\textbf{Lecturer:} A lanthanum-doped oxide coats a chamber wall. Fluorine atoms turn the host metal M into a gas, but the lanthanum stays behind as porous solid LaF$_3$. The fluorine must then cross a residue that thickens as the cleaning proceeds. We want the consumed depth $x$ as a function of time $t$.

\textbf{Student:} Before any equation, what exactly is being assumed?

\textbf{Lecturer:} These are the premises of the model.
\begin{enumerate}
\item The deposit is flat and uniform, with $N$ metal atoms (M and La together) per volume. A fraction $y$ of them is La. M is tetravalent, La is trivalent.
\item M leaves as gaseous MF$_4$ and oxygen leaves as O$_2$. All La stays as LaF$_3$, in a layer of uniform porosity $\phi$ that covers the same area as the deposit it came from.
\item The temperature is uniform. The pores are so narrow compared with the mean free path that collisions with the pore walls govern transport. The flux of each gas then follows its own density gradient, with an effective diffusivity $D_e$ that does not depend on gas density.
\item Fluorine atoms are neither lost nor held on the pore walls. They react at the front between residue and deposit.
\item The reaction is irreversible and of first order. It takes up $k n_i$ atoms per area and time, where $n_i$ is the fluorine-atom density in the gas at the front and $k$ is a constant velocity.
\item The density $n_0$ at the outer surface of the residue is constant, and there is no residue at $t=0$.
\end{enumerate}
Fluxes are counted per total area, solid plus pores, and are positive towards the deposit. Gas densities are counted per volume of open space.

\textbf{Student:} How many fluorine atoms does one metal atom cost? You have two metals with different valences.

\textbf{Lecturer:} Write the two reactions per metal atom:
\begin{equation}
\mathrm{MO_2+4F\to MF_4+O_2},\qquad
\mathrm{LaO_{3/2}+3F\to LaF_3+\tfrac34 O_2}.
\end{equation}
Weight them with $1-y$ and $y$. The average number of fluorine atoms per metal atom is
\begin{equation}
s=4(1-y)+3y=4-y .
\label{eq:s}
\end{equation}

\textbf{Student:} And the thickness of the residue? Why should it be proportional to $x$?

\textbf{Lecturer:} Because lanthanum is conserved. Consuming a depth $x$ releases $yNx$ lanthanum atoms per area. Let $N_R$ be the number of LaF$_3$ units per volume of pore-free LaF$_3$. A residue of thickness $L$ then holds $(1-\phi)N_R L$ lanthanum atoms per area. Equating the two numbers gives
\begin{equation}
L=fx,\qquad f=\frac{yN}{(1-\phi)N_R}.
\label{eq:f}
\end{equation}
The factor $f$ is constant because $y$, $N$, $\phi$ and $N_R$ are.

\textbf{Student:} Now the transport. I suppose you will take a steady flux.

\textbf{Lecturer:} Yes, and I will check that step afterwards. Let $z$ run from the outer surface of the residue, $z=0$, to the front, $z=L$. With no loss on the way and no accumulation, the flux $J$ is the same at every $z$:
\begin{equation}
J=-D_e\frac{dn}{dz}.
\end{equation}
A constant $J$ means a constant slope, so with $n(0)=n_0$
\begin{equation}
n(z)=n_0-\frac{Jz}{D_e},\qquad n_i=n(L)=n_0-\frac{Jfx}{D_e}.
\label{eq:profile}
\end{equation}
The reaction takes up what arrives, so $J=kn_i$, or $n_i=J/k$. Insert this in \eqref{eq:profile} and collect the terms in $J$:
\begin{equation}
J\left(\frac1k+\frac{fx}{D_e}\right)=n_0
\quad\Longrightarrow\quad
J=\frac{n_0}{1/k+fx/D_e}.
\label{eq:J}
\end{equation}
Two resistances stand in series: $1/k$ for the reaction and $fx/D_e$ for the residue. The second grows with $x$.

\textbf{Student:} I object to the steady flux. The layer is growing, and new pores must be filled with fluorine. That fluorine enters but never reaches the front.

\textbf{Lecturer:} Then let us count it. For the linear profile, the gas stored per area is the pore volume per area, $\phi fx$, times the mean density:
\begin{equation}
S=\phi fx\,\frac{n_0+n_i}{2},\qquad n_i=\frac{n_0}{1+u},\qquad u=\frac{fkx}{D_e}.
\end{equation}
The expression for $n_i$ is $J/k$ from \eqref{eq:J}. Since $u$ is proportional to $x$, the derivative of $x/(1+u)$ with respect to $x$ is $1/(1+u)^2$. Hence
\begin{equation}
\frac{dS}{dx}=\frac{\phi f n_0}{2}\left[1+\frac{1}{(1+u)^2}\right]\le \phi f n_0 .
\label{eq:store}
\end{equation}
The bracket is at most 2 because $u\ge0$. Consuming a further depth $dx$ takes $sN\,dx$ fluorine atoms per area. Storage therefore takes at most the fraction $\phi f n_0/(sN)$ of what the reaction takes. The steady flux rests on the premise
\begin{equation}
\frac{\phi f n_0}{sN}\ll1 ,
\label{eq:qs}
\end{equation}
which compares a gas density with a solid density. We will put numbers into it.

\textbf{Student:} Fine. How does the flux become a cleaning rate?

\textbf{Lecturer:} In a time $dt$ the front receives $J\,dt$ atoms per area and advances by $dx$, so $sN\,dx=J\,dt$. With \eqref{eq:J} this reads
\begin{equation}
\left(\frac1k+\frac{fx}{D_e}\right)dx=\frac{n_0}{sN}\,dt .
\label{eq:ode}
\end{equation}
The left side contains $x$ and constants, the right side constants alone. Integrate from $x=0$ at $t=0$:
\begin{equation}
\boxed{\;\frac{x}{k}+\frac{f x^2}{2D_e}=\frac{n_0t}{sN}\;}
\label{eq:main}
\end{equation}
This is the linear-parabolic law. The factor $\tfrac12$ comes from the integral of $x$: averaged over the consumed depth, the residue has half its final thickness.

\textbf{Student:} I would like to see the shape of it. Where is the linear part, and where is the parabola?

\textbf{Lecturer:} Define an initial rate and a length,
\begin{equation}
v_0=\frac{kn_0}{sN},\qquad x_c=\frac{2D_e}{fk},
\label{eq:scales}
\end{equation}
and multiply \eqref{eq:main} by $k$:
\begin{equation}
x+\frac{x^2}{x_c}=v_0t .
\label{eq:scaled}
\end{equation}
For $x\ll x_c$ the first term dominates, and $x\approx v_0t$. For $x\gg x_c$ the second term dominates, and
\begin{equation}
x\approx\sqrt{x_cv_0t}=\sqrt{\frac{2D_en_0t}{fsN}} .
\end{equation}
The velocity $k$ has cancelled from the late law: diffusion through the residue sets the pace. In between, take the positive root of the quadratic equation,
\begin{equation}
x(t)=\frac{x_c}{2}\left(\sqrt{1+\frac{4v_0t}{x_c}}-1\right).
\label{eq:xt}
\end{equation}
The other root is negative for $t>0$ and cannot be a consumed depth.

\textbf{Student:} So you call $x_c$ the crossover. But I can read the resistances in \eqref{eq:J} myself. They are equal when $1/k=fx/D_e$, which is $x=D_e/(fk)$. That is half your value.

\textbf{Lecturer:} Both statements are correct, and they answer different questions. At $x=x_c/2$ the two resistances are equal at that moment. At $x=x_c$ the two have contributed equally to the time elapsed since the start, because the two terms of \eqref{eq:main} are equal there. The rate follows from \eqref{eq:ode}:
\begin{equation}
\frac{dx}{dt}=\frac{v_0}{1+2x/x_c}.
\label{eq:rate}
\end{equation}
It has fallen to $v_0/2$ at $x_c/2$ and to $v_0/3$ at $x_c$.

\textbf{Student:} Then why prefer $x_c$ for the change from linear to parabolic?

\textbf{Lecturer:} Look at the power with which time grows with depth. From \eqref{eq:scaled},
\begin{equation}
\frac{d\ln t}{d\ln x}=\frac{x+2x^2/x_c}{x+x^2/x_c}=\frac{1+2x/x_c}{1+x/x_c}.
\end{equation}
This power rises from 1, the linear law, towards 2, the parabolic law. At $x=x_c$ it equals $\tfrac32$, midway between them. On a logarithmic plot, $x_c$ is also where the two limiting straight lines $t=x/v_0$ and $t=x^2/(v_0x_c)$ cross.

The consumed depth $x$, in units of $x_c$, runs along the horizontal axis of the plot, and the time $t$, in units of $x_c/v_0$, along the vertical one; in these units no other parameter is left to fix. The full law follows the linear limit at small depths and the parabolic limit at large ones. At $x=x_c$, where the two limits cross, it lies above the crossing by a factor of 2, because both terms contribute equally there.

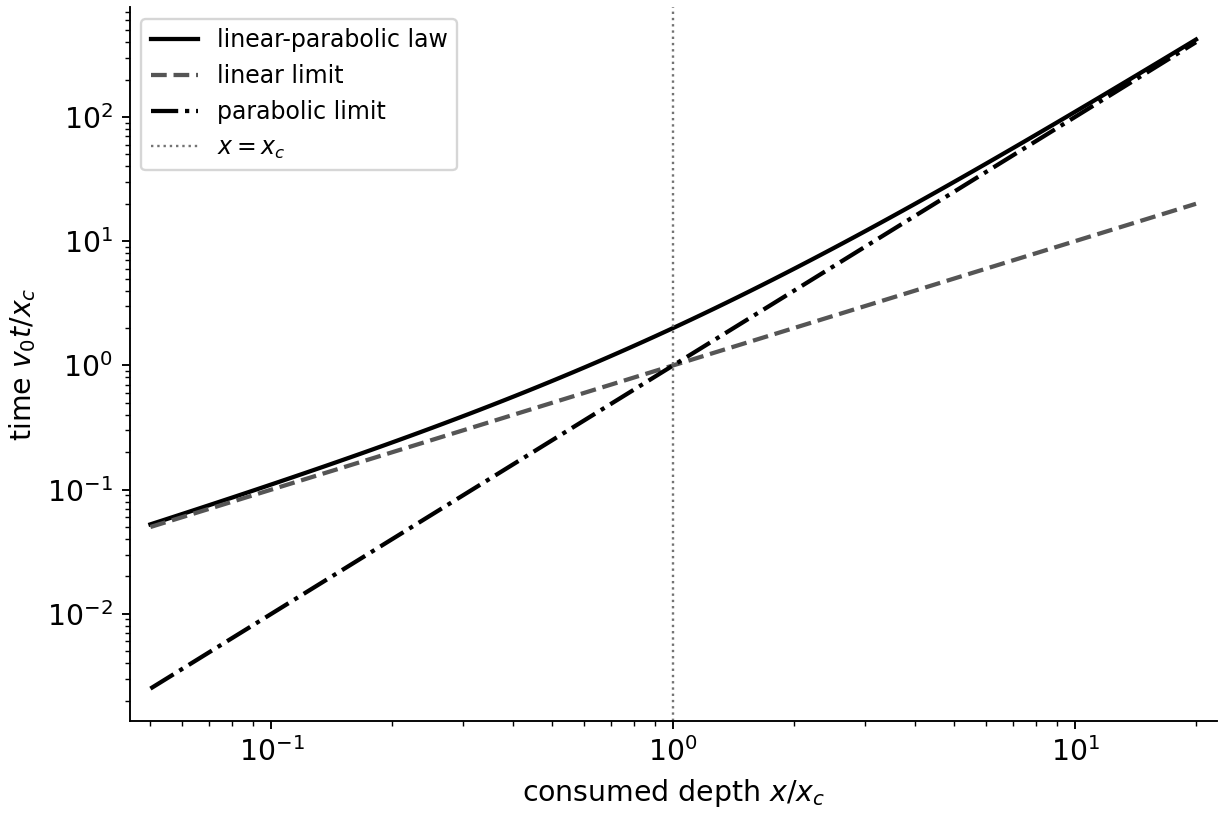

\textbf{Student:} What does the doping level do to it?

\textbf{Lecturer:} Insert \eqref{eq:f} in the definition of $x_c$:
\begin{equation}
x_c=\frac{2D_e(1-\phi)N_R}{yNk}.
\end{equation}
If the doping changes while $D_e$, $\phi$, $N$ and $k$ stay fixed, twice the lanthanum fraction halves the crossover depth. For $y\to0$ the crossover depth grows without bound, and the linear law holds at any given depth.

\textbf{Student:} Suppose the deposit has thickness $h$. I want it consumed sooner, so I make the surface reaction faster. Problem solved?

\textbf{Lecturer:} Partly. Set $x=h$ in \eqref{eq:main} and solve for the time:
\begin{equation}
t_h=\frac{sN}{n_0}\left(\frac hk+\frac{fh^2}{2D_e}\right)=\frac{h}{v_0}+\frac{h^2}{v_0x_c}.
\label{eq:th}
\end{equation}
A larger $k$ shrinks the first term. The second term, $sNfh^2/(2D_en_0)$, does not contain $k$. It is a floor that no increase of $k$ alone can break.

\textbf{Student:} Then I raise the fluorine density instead.

\textbf{Lecturer:} That works on both terms, since $t_h$ is proportional to $1/n_0$. Twice the density halves the time. It leaves $x_c$ where it was, because $n_0$ does not appear there.

\textbf{Student:} And if I interrupt the clean and take the residue off?

\textbf{Lecturer:} Divide $h$ into $m$ equal parts and remove the residue completely after each. Every part starts bare and takes the time \eqref{eq:th} with $h/m$ in place of $h$. The sum of the $m$ etching times is
\begin{equation}
t_{h,m}=m\left[\frac{h}{mv_0}+\frac{h^2}{m^2v_0x_c}\right]
=\frac{h}{v_0}+\frac{h^2}{m\,v_0x_c}.
\label{eq:stages}
\end{equation}
The linear part is unchanged and the parabolic part is divided by $m$. The time spent on removing the residue is not included.

\textbf{Student:} Does the slowing matter for the exhaust, or does it merely cost time?

\textbf{Lecturer:} Let the chamber be fed with $\Phi$ fluorine atoms per time, in whatever chemical form, until the deposit is consumed. An area $A$ retains $3yNhA$ of them in LaF$_3$, however long the clean takes. Compare this with a clean at the same feed and the same $n_0$ in which the residue offers no resistance, $D_e\to\infty$. That one ends after $h/v_0$. Neglecting the pore gas as in \eqref{eq:qs}, the additional fluorine sent to the exhaust is
\begin{equation}
\Delta N_{\mathrm F}=\Phi\left(t_h-\frac{h}{v_0}\right)=\Phi\,\frac{h^2}{v_0x_c}.
\end{equation}
The abatement system receives the whole feed of the extra time.

\textbf{Student:} Now give me numbers, and tell me which ones are invented.

\textbf{Lecturer:} The deposit is a model oxide, and the results belong to the model. The given conditions are a temperature of 600 K, a partial pressure of fluorine atoms of 1 Pa at the outer surface, a deposit thickness of 500 nm and a lanthanum fraction $y=$ 0.1. The assumed parameters are:
\begin{itemize}
\item $N=$ 28 nm$^{-3}$ and $N_R=$ 18 nm$^{-3}$;
\item porosity $\phi=$ 0.5;
\item reaction velocity $k=$ 200 cm/s;
\item effective diffusivity $D_e=$ 0.1 mm$^2$/s.
\end{itemize}
The ideal-gas law $n_0=p/(k_BT)$, with $p$ the partial pressure and $k_B$ Boltzmann's constant, gives 1.21 × 10¹⁴ cm$^{-3}$. Equations \eqref{eq:s} and \eqref{eq:f} give $s=$ 3.9 and $f=$ 0.311.

\textbf{Student:} First my objection about the pores.

\textbf{Lecturer:} The bound $\phi fn_0/(sN)$ is 1.7 × 10⁻¹⁰, less than a millionth, so premise \eqref{eq:qs} is met. The scales in \eqref{eq:scales} are
\begin{itemize}
\item initial rate $v_0$: 2.21 nm/s;
\item crossover depth $x_c$: 321 nm.
\end{itemize}
The deposit is thicker than $x_c$, so the parabolic term supplies more than half of the cleaning time.

\textbf{Student:} I would have measured the initial rate, divided the thickness by it and stopped there.

\textbf{Lecturer:} You would have stopped after 226.2 s. By \eqref{eq:xt} the consumed depth is then 271 nm, and 229 nm of oxide is still under the residue. The second term of \eqref{eq:th} adds 351.8 s, so the oxide is consumed after 577.9 s. At that moment the rate \eqref{eq:rate} has dropped to 0.538 nm/s.

\textbf{Student:} And my three remedies?

\textbf{Lecturer:} Each is applied alone to the same deposit:
\begin{itemize}
\item twice the reaction velocity $k$: 464.9 s;
\item twice the fluorine density $n_0$: 289.0 s;
\item one complete removal of the residue at half depth, $m=2$: 402.0 s of etching.
\end{itemize}
For this deposit, which is thicker than $x_c$, doubling $k$ helps least and doubling $n_0$ helps most. Without an intermediate removal, the wall still carries a LaF$_3$ layer of thickness $fh=$ 156 nm when the last oxide is gone.